# Field-enhanced trap-assisted dark generation in a waveguide photodiode

A trap in the intrinsic layer of a reverse-biased p-i-n photodiode emits an electron to the conduction band and a hole to the valence band. Each such pair adds one elementary charge to the dark current. An electric field $F$ speeds up both emissions, because a carrier excited part of the way to the band edge can tunnel the rest. This guide derives the factor $1+G$ by which the emission rate grows, finds closed forms for $G$ in the weak-field limit and for a well-separated peak of its integrand, and carries the factor over to the generation rate.

At each **Predict**, stop and write down your answer before reading on.

## Premises and conventions

The elementary charge $q$ and the field magnitude $F$ are positive. Electron energy $E$ is measured from the trap level, and the conduction-band edge at the position of the trap lies at $E=E_t>0$. The temperature is $T$, and $k$ is Boltzmann's constant. The model rests on five premises.

1. **Thermal excitation.** A trapped electron is excited into the energy interval $dE$ at the rate $A\,e^{-E/kT}\,dE$ for $E\ge 0$. The constant $A$ depends neither on $E$ nor on $F$.
2. **Escape or return.** An excited electron escapes with probability $P(E)$. Otherwise it returns to the trap at once.
3. **Above the edge.** For $E\ge E_t$, $P=1$.
4. **Below the edge.** For $E<E_t$, the electron moves along the field direction $x$ with a constant tunnelling mass $m$. Its escape probability is the WKB exponential with prefactor 1.
5. **Triangular barrier.** The field is uniform along the tunnelling path, and the Coulomb potential of the trap is left out. With the trap at $x=0$, the band edge is $E_t-qFx$ for $x\ge0$.

Hole emission obeys the same premises with energies reversed, and with its own depth and mass.

## Step 1: emission without a field

At $F=0$ the band edge is flat. An electron below it has no exit, so only energies above $E_t$ contribute:

$$
e_0=\int_{E_t}^{\infty}A\,e^{-E/kT}\,dE=A\,kT\,e^{-E_t/kT}.
$$

**Predict.** When the field is switched on, which part of the energy range adds to this rate, and which part stays as it was?

The part above $E_t$ stays as it was, since $P=1$ there and $A$ does not depend on the field. The new contribution comes from $0\le E<E_t$:

$$
e(F)=e_0+\int_0^{E_t}A\,e^{-E/kT}\,P(E)\,dE .
$$

Now measure the energy downward from the band edge in units of $kT$:

$$
u=\frac{E_t-E}{kT},\qquad \theta=\frac{E_t}{kT}.
$$

Then $dE=-kT\,du$ and $e^{-E/kT}=e^{-\theta}e^{u}$. The limits $E=0$ and $E=E_t$ become $u=\theta$ and $u=0$, and the minus sign puts them in ascending order. The second term is therefore $A\,kT\,e^{-\theta}\int_0^\theta e^uP\,du$. Its prefactor is $e_0$, which gives

$$
e(F)=e_0\,(1+G),\qquad G=\int_0^{\theta}e^{u}P\,du .
$$

The 1 in $1+G$ is emission over the edge, and $G$ is emission through the barrier. The factor $e^u$ records that a lower energy is reached more often by thermal excitation.

## Step 2: the tunnelling exponent

An electron at depth $w=E_t-E=u\,kT$ below the local edge meets a barrier of height $w-qFx$. The barrier ends where this height vanishes, at $x_1=w/(qF)$.

**Predict.** If the depth $w$ is doubled, by what factor does the WKB exponent grow?

The path length grows as $w$ and the decay constant as $\sqrt w$, so the exponent grows as $w^{3/2}$, that is, by $2^{3/2}$. The integral confirms this and supplies the coefficient:

$$
2\int_0^{x_1}\frac{\sqrt{2m(w-qFx)}}{\hbar}\,dx
=\frac{2\sqrt{2m}}{\hbar}\cdot\frac{2w^{3/2}}{3qF}
=\frac{4\sqrt{2m}\,w^{3/2}}{3q\hbar F}.
$$

Inserting $w=u\,kT$ gives

$$
P=e^{-\kappa u^{3/2}},\qquad
\kappa=\frac{4\sqrt{2m(kT)^3}}{3q\hbar F},
$$

and hence the central integral of the model,

$$
\boxed{\,G=\int_0^{\theta}\exp\!\left(u-\kappa u^{3/2}\right)du\,}
$$

The first term in the exponent favours tunnelling from deep below the edge, and the second favours tunnelling from close to it.

## Step 3: a natural field scale

The exponent $h(u)=u-\kappa u^{3/2}$ has the derivative $h'(u)=1-\tfrac32\kappa\sqrt u$. It vanishes at

$$
u_0=\frac{4}{9\kappa^2}.
$$

There $\kappa\sqrt{u_0}=\tfrac23$, so the exponent has the value

$$
h(u_0)=u_0\left(1-\tfrac23\right)=\frac{u_0}{3}=\frac{4}{27\kappa^2}.
$$

This is a maximum, because $h''(u)=-\tfrac34\kappa u^{-1/2}$ is negative.

**Predict.** How does the height of this maximum depend on the field?

Since $\kappa\propto1/F$, the height grows as $F^2$. Write it as $f^2$ with $f=F/F_0$. Inserting $\kappa$ gives

$$
f^2=\frac{4}{27}\cdot\frac{9q^2\hbar^2F^2}{32\,m(kT)^3}
=\frac{q^2\hbar^2F^2}{24\,m(kT)^3},
$$

so that

$$
F_0=\frac{\sqrt{24\,m\,(kT)^3}}{q\hbar}.
$$

In terms of $f$ the other quantities are

$$
\kappa=\frac{2}{3\sqrt3\,f},\qquad u_0=3f^2 .
$$

The model now depends on two pure numbers: the reduced field $f$ and the reduced trap depth $\theta$.

## Step 4: an exact change of variable

Set $u=3f^2(1+z)^2$. The peak then lies at $z=0$ and the band edge at $z=-1$. The two terms of the exponent become

$$
u=3f^2(1+z)^2,\qquad \kappa u^{3/2}=2f^2(1+z)^3 .
$$

**Predict.** Expand the difference in powers of $z$. Which power must drop out?

The linear term must drop out, since $z=0$ is a stationary point. The expansion is

$$
3(1+2z+z^2)-2(1+3z+3z^2+z^3)=1-3z^2-2z^3 .
$$

With $du=6f^2(1+z)\,dz$ the integral reads, with no approximation,

$$
G=6f^2e^{f^2}\int_{-1}^{z_m}(1+z)\,e^{-f^2(3z^2+2z^3)}\,dz,
\qquad z_m=\sqrt{\frac{\theta}{3f^2}}-1 .
$$

The upper limit $z_m$ is the trap level. The peak lies between trap level and band edge when $z_m>0$, which means $3f^2kT<E_t$.

## Step 5: the closed form for a well-separated peak

Let $f$ grow while $z_m>0$ is held fixed, so that the trap depth grows along with $f^2$. Stretch the variable by $z=t/(\sqrt3 f)$:

$$
G=2\sqrt3\,f\,e^{f^2}\int_{-\sqrt3f}^{\sqrt3fz_m}
\left(1+\frac{t}{\sqrt3f}\right)
\exp\!\left(-t^2-\frac{2t^3}{3\sqrt3f}\right)dt .
$$

**Predict.** What do the integrand and the limits become as $f\to\infty$?

The integrand tends to $e^{-t^2}$ and the limits tend to $\pm\infty$. The limit may be taken under the integral if one integrable function bounds all the integrands. For $z\ge-1$ we have $3+2z\ge1$, so

$$
f^2(3z^2+2z^3)=f^2z^2(3+2z)\ge f^2z^2=\frac{t^2}{3}.
$$

For $f\ge1$ the prefactor is at most $1+|t|$. The function $(1+|t|)e^{-t^2/3}$ is therefore such a bound, and dominated convergence applies. The integral tends to $\sqrt\pi$, and

$$
\boxed{\,G\simeq G_{\rm c}=2\sqrt{3\pi}\,\frac{F}{F_0}\,
\exp\!\left[\left(\frac{F}{F_0}\right)^{2}\right],
\qquad f\to\infty,\quad z_m>0\ \text{fixed}\,}
$$

This is the Hurkx factor in closed form. The sign $\simeq$ means that $G/G_{\rm c}\to1$ in the stated limit.

### The first correction

Let $\varepsilon=1/(\sqrt3f)$. Apart from $e^{-t^2}$, the integrand is

$$
(1+\varepsilon t)\left(1-\tfrac23\varepsilon t^3+\tfrac29\varepsilon^2t^6-\dots\right).
$$

**Predict.** Does the correction begin at order $\varepsilon$ or $\varepsilon^2$?

The terms of order $\varepsilon$ are odd in $t$ and integrate to zero. At order $\varepsilon^2$ there remains $-\tfrac23t^4+\tfrac29t^6$. The Gaussian integrals of $t^4$ and $t^6$ are $\tfrac34\sqrt\pi$ and $\tfrac{15}{8}\sqrt\pi$, so this term contributes

$$
\left(-\tfrac12+\tfrac{5}{12}\right)\sqrt\pi\,\varepsilon^2=-\frac{\sqrt\pi}{12}\,\varepsilon^2 .
$$

With $\varepsilon^2=1/(3f^2)$,

$$
\frac{G}{G_{\rm c}}=1-\frac{1}{36f^2}+O(f^{-4}).
$$

The finite limits add terms that are exponentially small in $f^2$, because the exponent $f^2(3z^2+2z^3)$ is positive at $z=-1$ and at $z=z_m>0$.

## Step 6: the weak-field side

The width of the Gaussian $e^{-3f^2z^2}$, as a standard deviation in $z$, is $1/(\sqrt6f)$. The band edge lies at distance 1 from the peak. When $f$ is small, the Gaussian reaches far past the band edge, and the argument of Step 5 loses its premise. A second expansion is needed.

**Predict.** For small $F$ the coefficient $\kappa$ is large. Which of the two factors, $e^u$ or $e^{-\kappa u^{3/2}}$, should be expanded?

The factor $e^{-\kappa u^{3/2}}$ confines $u$ to small values, so $e^u$ is expanded. First extend the upper limit from $\theta$ to infinity. Since $h$ is concave, it lies below its tangent at $\theta$. When $3f^2<\theta$, the slope there is $h'(\theta)=1-\sqrt{\theta/(3f^2)}<0$, and the added tail is bounded by

$$
\int_\theta^\infty e^{h(u)}du\le\frac{e^{\theta-\kappa\theta^{3/2}}}{\sqrt{\theta/(3f^2)}-1}.
$$

Next substitute $v=\kappa u^{3/2}$ in each term of the series:

$$
\int_0^\infty u^n e^{-\kappa u^{3/2}}du
=\frac23\,\kappa^{-2(n+1)/3}\,\Gamma\!\left(\frac{2(n+1)}{3}\right).
$$

All terms are positive, so sum and integral may be exchanged. With

$$
\eta=\kappa^{-2/3}=3\left(\frac f2\right)^{2/3}
$$

the result, up to the bounded tail, is

$$
G=\frac23\sum_{n=0}^{\infty}\frac{\Gamma\!\left(\frac{2(n+1)}3\right)}{n!}\,\eta^{\,n+1}.
$$

**Predict.** With which power of the field does $G$ start?

The first term is $\tfrac23\Gamma(\tfrac23)\eta=\Gamma(\tfrac53)\eta$. At fixed $\theta$ the tail vanishes faster than any power of $f$, so

$$
G\simeq G_{\rm w}=3\,\Gamma\!\left(\tfrac53\right)\left(\frac{F}{2F_0}\right)^{2/3},
\qquad F\to0 .
$$

The enhancement starts as $F^{2/3}$. The closed form $G_{\rm c}$ starts as $F$, so $G_{\rm c}/G\to0$ in this limit. Outside the limits of Steps 5 and 6, the boxed integral of Step 2 gives the value.

## Step 7: from emission to dark generation

Let the density of traps be $N_t$, and let $e_n$ and $e_p$ be the zero-field emission rates of electrons and holes per suitably occupied trap. Assume that the field removes free carriers so completely that capture can be left out. Let $\psi$ be the fraction of traps holding an electron.

**Predict.** Which two rates must balance in the steady state?

Electron emission empties traps at the rate $e_n\psi$ per trap. Hole emission refills them from the valence band at the rate $e_p(1-\psi)$. Equating the two gives $\psi=e_p/(e_n+e_p)$, and the pair generation rate per volume is

$$
g_0=N_te_n\psi=N_t\frac{e_ne_p}{e_n+e_p}.
$$

In the field, $e_n$ becomes $(1+G_n)e_n$ and $e_p$ becomes $(1+G_p)e_p$. The generation rate then obeys

$$
\frac{g(F)}{g_0}=\frac{(1+G_n)(1+G_p)(e_n+e_p)}{(1+G_n)e_n+(1+G_p)e_p}.
$$

If both carriers have the same depth and the same tunnelling mass, then $G_n=G_p=G$. One factor cancels, and

$$
\frac{g(F)}{g_0}=1+G .
$$

This holds for any ratio $e_n/e_p$.

## Numerical illustration: a germanium p-i-n diode

Take a Ge p-i-n photodiode at 300 K with a uniform field of 20 kV/cm. The band gap is 0.66 eV (compiled value, Wing 2021). The other inputs are assumed parameters of the model: a trap at midgap, a tunnelling mass of 0.1 free-electron masses for both carriers, and an intrinsic layer 500 nm thick with the trap at its centre.

The trap depth is half the gap, 0.330 eV, for either carrier. The longest tunnelling path, $E_t/(qF)$, is 165 nm. It is shorter than the distance from the trap to either end of the layer, so the uniform-field premise is met.

**Predict.** Before reading the table, decide which expression to trust: the integral, the closed form $G_{\rm c}$, or the leading weak-field term $G_{\rm w}$. The criterion is the size of $f$.

| Quantity | Value |
|---|---|
| Field scale $F_0$ | 233 kV/cm |
| Reduced field $f=F/F_0$ | 0.0857 |
| Reduced depth $\theta$ | 12.8 |
| Tunnelling coefficient $\kappa$ | 4.49 |
| Width of the Gaussian in $z$, $1/(\sqrt6f)$ | 4.76 |
| $G$ from the integral | 0.432 |
| Closed form $G_{\rm c}$ | 0.530 |
| Leading weak-field term $G_{\rm w}$ | 0.332 |

The Gaussian is wider than the distance 1 between peak and band edge, so the premise of the closed form is not met. The closed form exceeds the integral by 22.7 percent. The leading weak-field term falls short by 23.3 percent, since the later terms of the series are all positive. The integral is therefore the value to use.

The plot below shows the integral $G$ and its two limiting forms against the reduced field $f$, with the reduced depth held at $\theta=$ 12.8; the vertical line marks the diode's field. Toward small $f$ the integral merges with $G_{\rm w}$, while $G_{\rm c}$ falls below it. At the diode's field the integral lies between the two forms, and toward the right edge it draws close to $G_{\rm c}$ and leaves $G_{\rm w}$ far below.

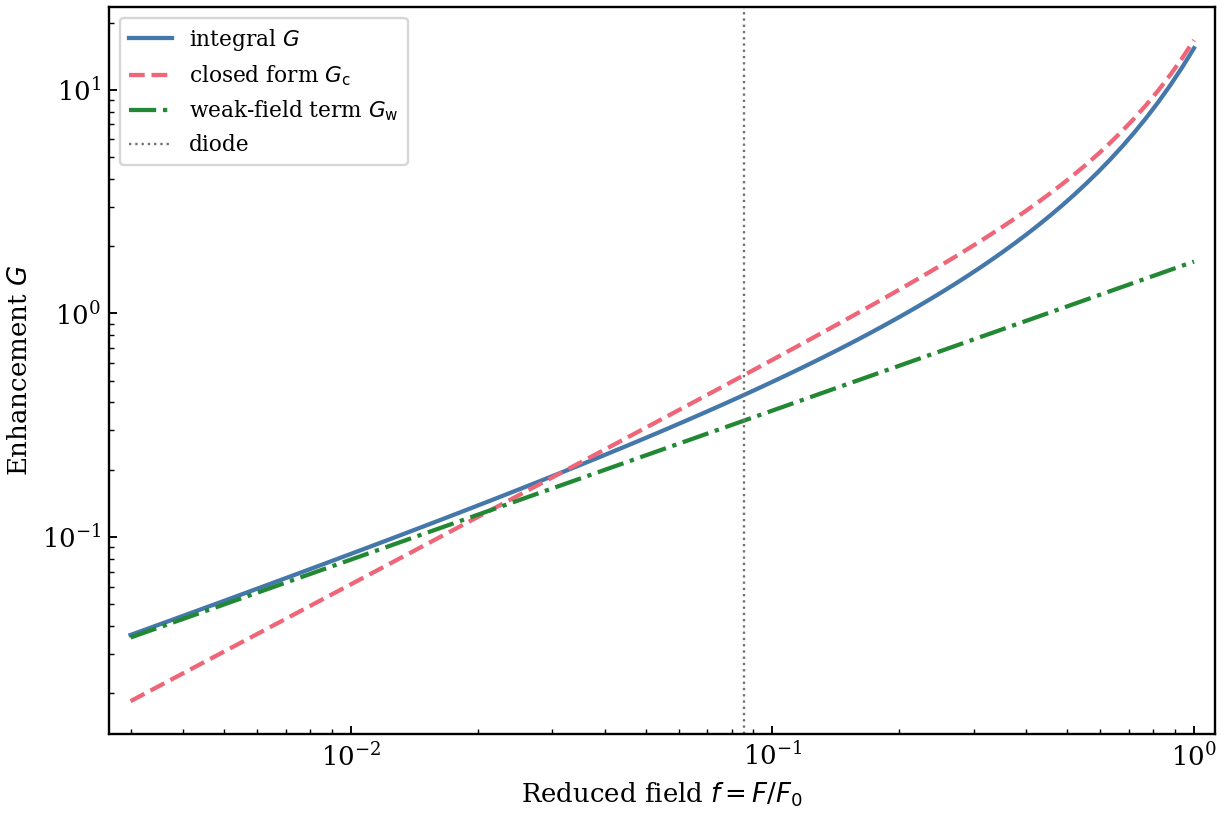

With equal depths and masses for the two carriers, the generation ratio is

$$
\frac{g(F)}{g_0}=1+G=
$$

1.43. In this model, the field raises the trap-assisted dark generation at the centre of the layer by 43.2 percent above its zero-field value.